Dear colleague,

When tin solder reacts with an electroless nickel deposit, the phosphorus content of the deposit fixes how thick the $\mathrm{Ni_3P}$ layer is compared with the $\mathrm{Ni_3Sn_4}$ layer above it. The argument counts atoms and needs no diffusion coefficient. I set out the premises first, so that you can compare each of them with your joint.

\textbf{Premises and conventions.}

(a) The deposit is a homogeneous Ni--P alloy. A fraction $y$ of its atoms is phosphorus and a fraction $1-y$ is nickel, with $0<y<1/4$. Thus $y$ is an atom fraction, not a mass fraction.

(b) The part of the deposit that has reacted has become stoichiometric $\mathrm{Ni_3P}$. All its phosphorus is in this compound.

(c) All nickel released by this conversion is bound in stoichiometric $\mathrm{Ni_3Sn_4}$. None is dissolved in the solder, in transit, or in another phase when the layers are measured.

(d) The solder supplies the tin and no nickel. Both product layers start from zero thickness.

(e) The thickness of a layer means its volume divided by the projected joint area $A$, which stays constant. For a layer with a rough boundary this is the mean thickness. The layers contain no voids.

I use the index 1 for $\mathrm{Ni_3P}$ and 2 for $\mathrm{Ni_3Sn_4}$. The volumes $V_1$ and $V_2$ are volumes per formula unit, so $V_1$ holds four atoms and $V_2$ holds seven.

\textbf{Counting the atoms.} Let $N$ atoms of the alloy react, and let them produce $n_1$ formula units of $\mathrm{Ni_3P}$ and $n_2$ formula units of $\mathrm{Ni_3Sn_4}$. The reacted alloy contained $yN$ phosphorus atoms. By premise (b) they are all in $\mathrm{Ni_3P}$, which has one phosphorus atom per formula unit. Hence
\begin{equation}
n_1 = yN .
\label{eq:P}
\end{equation}
The reacted alloy also contained $(1-y)N$ nickel atoms. By premises (b) to (d) these are the nickel atoms of the two products, and each formula unit of either product holds three of them:
\begin{equation}
(1-y)N = 3n_1 + 3n_2 .
\label{eq:Ni}
\end{equation}
Inserting \eqref{eq:P} into \eqref{eq:Ni} gives the released nickel,
\begin{equation}
3n_2 = (1-y)N - 3yN = (1-4y)N ,
\label{eq:release}
\end{equation}
and therefore
\begin{equation}
n_2 = \frac{(1-4y)N}{3} .
\label{eq:n2}
\end{equation}
The 4 in $1-4y$ has two parts. Each phosphorus atom takes the place of one nickel atom in the alloy, and it then retains three more nickel atoms in the phosphide.

Each formula unit of $\mathrm{Ni_3Sn_4}$ takes four tin atoms, so the reaction per alloy atom reads
\begin{equation}
\mathrm{Ni}_{1-y}\mathrm{P}_{y} + \frac{4(1-4y)}{3}\,\mathrm{Sn}
\longrightarrow
y\,\mathrm{Ni_3P} + \frac{1-4y}{3}\,\mathrm{Ni_3Sn_4} .
\label{eq:reaction}
\end{equation}
Nickel balances because $3y+(1-4y)=1-y$.

\textbf{From atoms to thicknesses.} By premise (e), the thicknesses are
\begin{equation}
h_1 = \frac{n_1V_1}{A}, \qquad h_2 = \frac{n_2V_2}{A} .
\label{eq:h}
\end{equation}
In their ratio the area cancels. With \eqref{eq:P} and \eqref{eq:n2} the number $N$ cancels too:
\begin{equation}
r \equiv \frac{h_1}{h_2}
= \frac{yN\,V_1}{(1-4y)N\,V_2/3}
= \frac{3y\,V_{\mathrm{Ni_3P}}}{(1-4y)\,V_{\mathrm{Ni_3Sn_4}}} .
\label{eq:ratio}
\end{equation}
This is the phosphorus balance in terms of thickness.

Two limits show its structure. For small $y$ the ratio tends to $3yV_1/V_2$, since nearly all the nickel is then released. As $y$ approaches $1/4$ from below, the numerator stays finite while $1-4y$ tends to zero, so
\begin{equation}
(1-4y)\,r \longrightarrow \frac{3V_1}{4V_2} .
\label{eq:limit}
\end{equation}
The ratio diverges there because an alloy with $y=1/4$ already has the composition of $\mathrm{Ni_3P}$ and releases no nickel.

\textbf{Time dependence.} Neither $N$ nor the time appears in \eqref{eq:ratio}. If the premises hold throughout the anneal, then $h_1(t)=r\,h_2(t)$ at each time, and the growth rates have the same ratio $r$. In particular, if your $\mathrm{Ni_3Sn_4}$ layer follows $h_2^2=k_2t$, then
\begin{equation}
h_1^2 = r^2k_2\,t ,
\label{eq:parabolic}
\end{equation}
so the two parabolic constants have the ratio $r^2$. If both layers were already present at the start of the anneal, the same count applies to the atoms that react afterwards, and $r$ is then the ratio of the thickness increments.

\textbf{Consumed deposit.} Let $\Omega$ be the volume per atom of the unreacted alloy. The $N$ reacted atoms occupied a thickness $h_0=N\Omega/A$. Eliminating $N$ with \eqref{eq:P}, \eqref{eq:n2} and \eqref{eq:h} gives
\begin{equation}
\frac{h_1}{h_0} = \frac{yV_1}{\Omega},
\qquad
h_0 = \frac{3\Omega}{(1-4y)V_2}\,h_2 .
\label{eq:consumed}
\end{equation}
The second relation turns a measured $\mathrm{Ni_3Sn_4}$ thickness into the thickness of deposit that has been used up.

\textbf{Reading the composition from the layers.} Equation \eqref{eq:ratio} can be solved for $y$. Multiplying by $(1-4y)V_2$ gives $rV_2-4yrV_2=3yV_1$, hence
\begin{equation}
y = \frac{rV_2}{3V_1+4rV_2} .
\label{eq:inverse}
\end{equation}
The two layers are equally thick when $r=1$, that is, at
\begin{equation}
y_{\mathrm{eq}} = \frac{V_2}{3V_1+4V_2} .
\label{eq:equal}
\end{equation}

To see how an error in $y$ affects the predicted ratio, take the logarithm of \eqref{eq:ratio} and differentiate at fixed volumes:
\begin{equation}
\frac{d\ln r}{d\ln y}
= y\left(\frac{1}{y}+\frac{4}{1-4y}\right)
= \frac{1}{1-4y} .
\label{eq:sensitivity}
\end{equation}
This factor exceeds 1 for every $y$ in the permitted interval. To first order, a small relative error in the phosphorus fraction is therefore amplified in $r$. In the reverse direction, a small relative error in the measured ratio is reduced by the factor $1-4y$ when \eqref{eq:inverse} is used to find $y$.

\textbf{A graded deposit.} Suppose that the phosphorus fraction varies with depth but stays between 0 and $1/4$. Label the reacted atoms by a running count $\nu$ from 0 to $N$, and let $y(\nu)$ be the local fraction. Adding the contributions of thin slices, each obeying \eqref{eq:P} and \eqref{eq:release}, gives
\begin{equation}
n_1=\int_0^N y(\nu)\,d\nu = \bar y N,
\qquad
3n_2=\int_0^N[1-4y(\nu)]\,d\nu=(1-4\bar y)N ,
\label{eq:graded}
\end{equation}
where $\bar y$ is the mean over the reacted atoms. Equation \eqref{eq:ratio} thus remains valid with $y$ replaced by $\bar y$. Averaging the local values of $r$ instead would give a different answer, because
\begin{equation}
\frac{d^2r}{dy^2} = \frac{24V_1}{(1-4y)^3V_2} > 0 .
\label{eq:convex}
\end{equation}
By Jensen's inequality for a convex function, the average of the local ratios is larger than the ratio at $\bar y$ whenever the composition varies.

\textbf{If some nickel escapes.} Now relax premise (c). Let a fraction $f$ of the released nickel, with $0<f\le1$, be bound in $\mathrm{Ni_3Sn_4}$, while the rest stays dissolved in the solder. Equation \eqref{eq:P} is unchanged, because the phosphorus has not moved to another phase. Equation \eqref{eq:release} becomes $3n_2=f(1-4y)N$, so the ratio is
\begin{equation}
r_f = \frac{3yV_1}{f(1-4y)V_2} = \frac{r}{f} .
\label{eq:escape}
\end{equation}
Escaping nickel raises the ratio above \eqref{eq:ratio}. A measured ratio alone cannot separate this effect from a larger $y$, since it supplies one equation for two unknowns. A measurement of $h_0$ resolves the matter: the first relation in \eqref{eq:consumed} does not contain $f$, so with known $\Omega$ and $V_1$ it yields $y$, and \eqref{eq:escape} then yields $f$. The second relation in \eqref{eq:consumed} does use premise (c), and for $f<1$ its right-hand side must be divided by $f$.

\textbf{Numerical illustration: electroless Ni with 16 atomic percent P.} Here $y=0.16$. For the volumes I take assumed model values: $V_1=0.044$ nm$^3$ per formula unit of $\mathrm{Ni_3P}$, $V_2=0.125$ nm$^3$ per formula unit of $\mathrm{Ni_3Sn_4}$, and $\Omega=0.0115$ nm$^3$ per atom of the deposit. The thicknesses below are therefore those of the model. All the original premises, (a) to (e), apply.

Consider 100 atoms of the deposit. They comprise 16 phosphorus atoms and 84 nickel atoms. The phosphorus forms 16 formula units of $\mathrm{Ni_3P}$, which retain 48 nickel atoms. The other 36 nickel atoms are released and form 12 formula units of $\mathrm{Ni_3Sn_4}$. The product volumes are 0.704 nm$^3$ of $\mathrm{Ni_3P}$ and 1.50 nm$^3$ of $\mathrm{Ni_3Sn_4}$. Their quotient is the thickness ratio,
\begin{equation}
r = \frac{3y\,V_1}{(1-4y)\,V_2} = 0.469 .
\label{eq:number}
\end{equation}

Suppose that your cross-section shows a mean $\mathrm{Ni_3Sn_4}$ thickness of 1200 nm. The balance then predicts a $\mathrm{Ni_3P}$ layer of 563 nm, and \eqref{eq:consumed} gives 920 nm of consumed deposit. The phosphide is the thinner of the two product layers, in agreement with \eqref{eq:equal}, which places equal thickness at the higher phosphorus fraction $y_{\mathrm{eq}}=0.198$. The amplification factor \eqref{eq:sensitivity} is 2.78, so a relative error of one percent in $y$ changes the predicted ratio by about 2.78 percent.

The thickness ratio $r=h_1/h_2$ is plotted against the phosphorus fraction $y$ of the deposit, with the volumes held at $V_1=0.044$ nm$^3$ and $V_2=0.125$ nm$^3$ per formula unit. The curve steepens as $y$ increases and crosses $r=1$ at $y_{\mathrm{eq}}$, to the right of the deposit in the example.

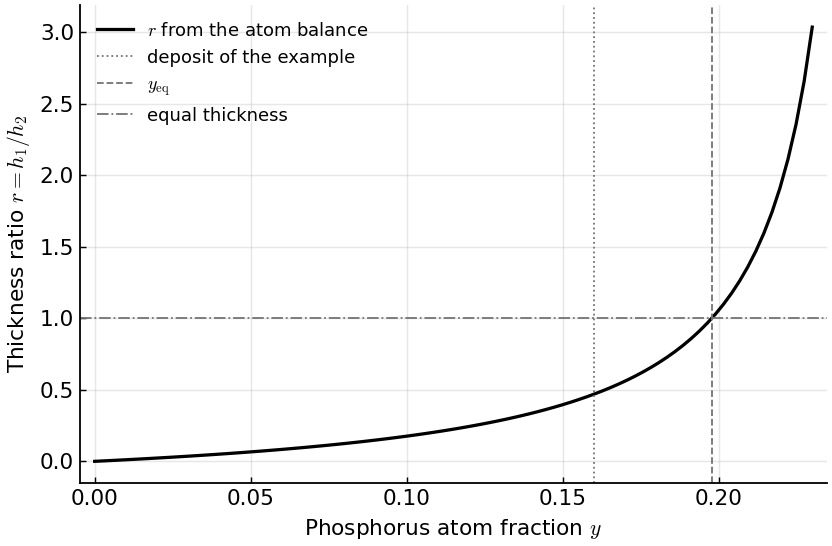

